Heat flow and ringing call for different experiments: one needs a steady temperature difference, the other a displaced mode left to relax. This exact model calculation links them for a long harmonic chain in which every atom feels friction $\gamma$ from its own thermostat, and the interior thermostats exchange no energy on average. The on-site spring alone would give an atom the frequency $\nu$; neighbour springs set $\omega_0$. Each thick curve holds the conductivity $\kappa$ fixed, in units of $k_Ba\omega_0$ ($a$ is the atomic spacing).

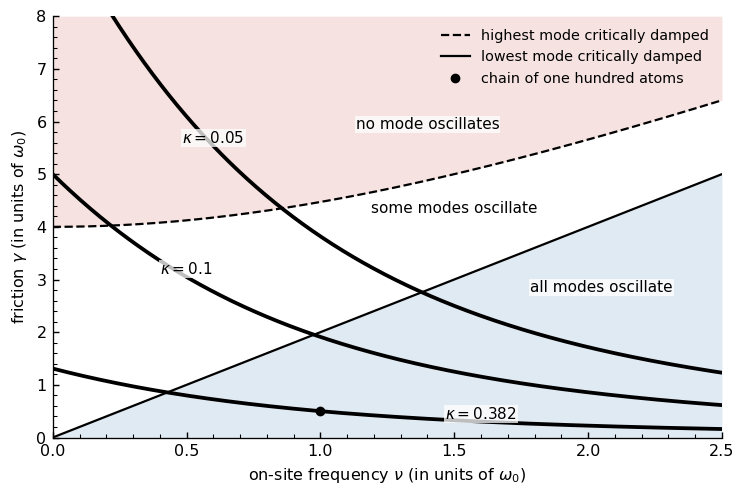

**Left edge, $\kappa=0.1$ and dashed line.** Read both heights. At fixed $\nu$, $\kappa\propto1/\gamma$, so 0.1 times their ratio gives the conductivity where the dashed line starts: 0.125. To the right that line climbs while the thick curves fall, so no point in the red region conducts better.

**Black dot.** Its conductivity exceeds 0.125. Measured as heat current over temperature gradient, and with $a$ and $\omega_0$ known, such a value guarantees that some modes ring, even if $\nu$ and $\gamma$ are unknown.

**Thick curve $\kappa=0.05$.** Follow it from red to blue. Below the threshold, conductivity no longer settles whether anything rings.

**Where that curve meets the thin solid line.** Here a relaxation test supplies the missing information: finding the lowest mode critically damped fixes $\gamma=2\nu$, and the crossing gives both values.